## Appendix. Response of the mean gas density in a depleted plasma slab

### Pressure and mean gas density

A steady, quasineutral discharge fills the slab $|x|<L$. Electrons and singly charged ions of mass $M$ have density $n$, and the gas has density $n_g$. The temperatures $T_e$ and $T_g$ are uniform, and $k$ is Boltzmann's constant. We neglect inertia, ion pressure, friction on electrons and volume recombination, and set $n=0$ at the walls. Neutrals are slow: their drift is dropped from the ion–neutral friction. With uniform rate coefficients $K_{iz}$ for ionization and $K_m$ for momentum transfer, the ion flux $\Gamma$ obeys

$$\frac{d\Gamma}{dx}=K_{iz}nn_g,\qquad kT_e\frac{dn}{dx}=-MK_mn_g\Gamma,\qquad kT_g\frac{dn_g}{dx}=MK_mn_g\Gamma .$$

The second equation sums the electron and ion force balances; the third is that of the gas. Adding them shows that the total pressure $P=nkT_e+n_gkT_g$ is uniform. The electrons' share at the centre, where $n=n_0$, is $b=n_0kT_e/P<1$.

In the column density $\xi=\int_0^x n_g\,dx'$, the first two equations give $d^2n/d\xi^2=-\kappa^2n$ with $\kappa^2=MK_mK_{iz}/kT_e$. The symmetric, positive solution is $n=n_0\cos\theta$ with $\theta=\kappa\xi$. At the wall $\xi=\bar n_gL$, where $\bar n_g$ is the mean gas density, so

$$\bar n_gL\sqrt{\frac{MK_mK_{iz}}{kT_e}}=\frac{\pi}{2}.\tag{1}$$

Pressure balance gives $n_g=(P/kT_g)(1-b\cos\theta)$. Integrating $dx=d\theta/(\kappa n_g)$ with the substitution $t=\tan(\theta/2)$ yields

$$\frac{\kappa PL}{kT_g}=\int_0^{\pi/2}\frac{d\theta}{1-b\cos\theta}=\frac{2}{\sqrt{1-b^2}}\arctan\sqrt{\frac{1+b}{1-b}} .$$

Eliminating $\kappa L$ with Eq. (1),

$$\bar n_g=\frac{P}{kT_g}f(b),\qquad f(b)=\frac{\pi\sqrt{1-b^2}}{4\arctan\sqrt{(1+b)/(1-b)}}=\frac{\pi\sqrt{1-b^2}}{2\arccos(-b)}.\tag{2}$$

### Question

A reactor runs on helium process gas ($M$ = 4 amu) at $P$ = 500 mTorr with $b$ = 0.7. Assume $T_g$ = 500 K, $L$ = 5 cm, $K_m$ = 10⁻¹⁵ m³/s and $K_{iz}=K_0e^{-E/kT_e}$, with constant $K_0$ = 10⁻¹⁴ m³/s and $E$ = 25 eV. The densities and temperatures below belong to this model.

Equation (2) gives $f$ = 0.478 and $\bar n_g$ = 4.62 × 10²¹ m⁻³. On the branch $kT_e<E$, Eq. (1) gives $kT_e$ = 3.14 eV, so $n_0$ = 9.27 × 10¹⁹ m⁻³. Since ions return from the walls as atoms, the gas flux is $-\Gamma$, and the ratio of gas to ion drift speed is $n/n_g$, at most 0.032.

How do $\bar n_g$ and $T_e$ respond when one parameter is raised by the fraction $\epsilon$ = 10%?

### Prediction by reasoning

Logarithmic differentiation of Eq. (2) gives

$$\delta\ln\bar n_g=\delta\ln P-\delta\ln T_g-S\,\delta\ln b,$$

$$S=-\frac{d\ln f}{d\ln b}=\frac{b^2}{1-b^2}+\frac{b}{\sqrt{1-b^2}\,\arccos(-b)}>0 .$$

Equation (1) requires $K_{iz}/T_e\propto(\bar n_gL)^{-2}$, whence

$$\delta\ln T_e=-\sigma\,\delta\ln(\bar n_gL),\qquad \sigma=\frac{2}{E/kT_e-1}>0 .$$

Here $S$ = 1.38 and $\sigma$ = 0.288. Of $P$, $b$, $T_g$ and $L$, those not mentioned in a case stay fixed.

- **A. Raise $b$.** Electron pressure displaces gas, so $\bar n_g$ changes by the fraction $-S\epsilon$. The thinner gas column needs a larger $K_{iz}/T_e$, and $T_e$ rises.
- **B. Raise $P$.** The gas profile keeps its shape and scales up by $\epsilon$. The electrons cool.
- **C. Raise $P$ at fixed central electron pressure $bP$.** The added pressure goes to the gas, and $b$ falls as well. Both effects increase $\bar n_g$, together by $(1+S)\epsilon$, and the electrons cool more than in B.
- **D. Raise $T_g$.** Fewer atoms carry the same pressure, so $\bar n_g$ changes by $-\epsilon$ and $T_e$ rises.
- **E. Raise $L$.** Equation (2) does not contain $L$, so $\bar n_g$ is unchanged. The column $\bar n_gL$ grows, and $T_e$ falls as in B.
- **F. Raise $b$ and adjust $P$ to hold $\bar n_g$.** The pressure must rise by $S\epsilon$. Equation (1) is unaffected, so $T_e$ stays fixed.

### Calculation

The full changes follow from evaluating Eq. (2) at the new parameters and solving Eq. (1) again. All entries are percentages of the initial values.

| Case | $\bar n_g$, first order | $\bar n_g$, full | $T_e$, first order | $T_e$, full |
|---|---|---|---|---|
| A | -13.8 | -14.4 | +4.0 | +4.7 |
| B | +10.0 | +10.0 | -2.9 | -2.7 |
| C | +23.8 | +23.3 | -6.8 | -5.7 |
| D | -10.0 | -9.1 | +2.9 | +2.8 |
| E | 0 | 0 | -2.9 | -2.7 |
| F | 0 | 0 | 0 | 0 |

Every predicted sign is confirmed. In A the full drop exceeds the first-order estimate because $S$ grows across the step, reaching 1.95 at $b$ = 0.77.

The electrons' share $b$ is changed in the plot by a fraction $\epsilon$ from its initial value 0.7, at fixed $P$ = 500 mTorr, $T_g$ = 500 K and $L$ = 5 cm, and the full responses of $\bar n_g$ and $T_e$ are compared with the first-order lines. The two stay close up to the 10% step of case A. As $b$ approaches 1, the gas density falls and the electron temperature rises increasingly faster than first order predicts.

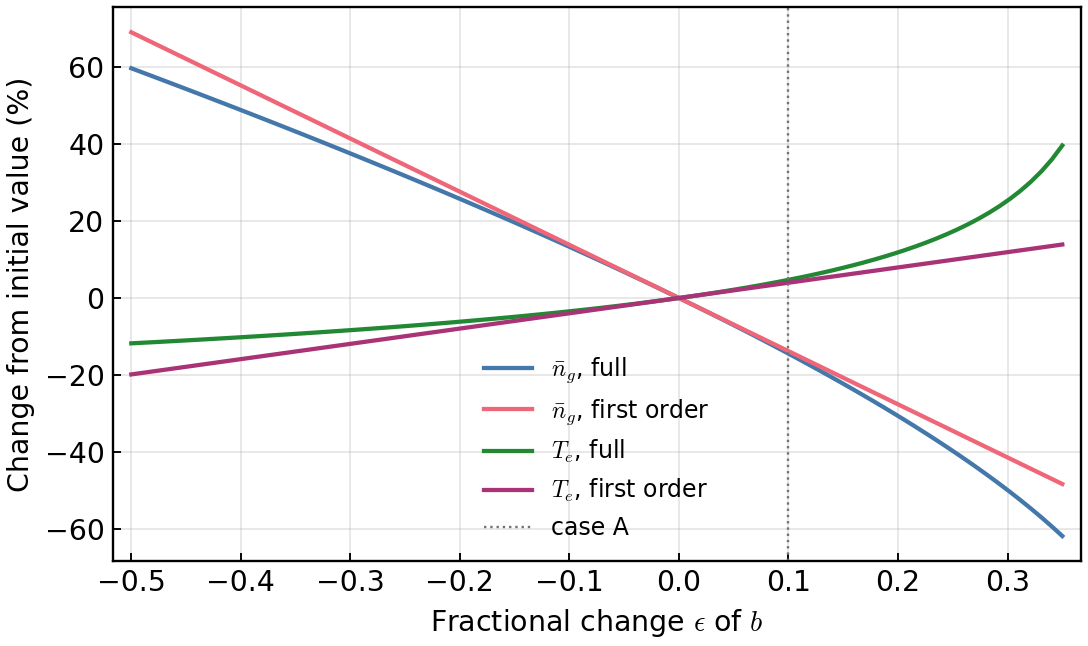

In F the pressure rises by 16.9%, against 13.8% in first order. The central plasma density $n_0=bP/kT_e$ then rises by 28.5% at unchanged electron temperature.

Cases B and C apply the same pressure step, yet the gain in mean gas density is 2.33 times larger when the central electron pressure is held fixed than when its share $b$ is held fixed.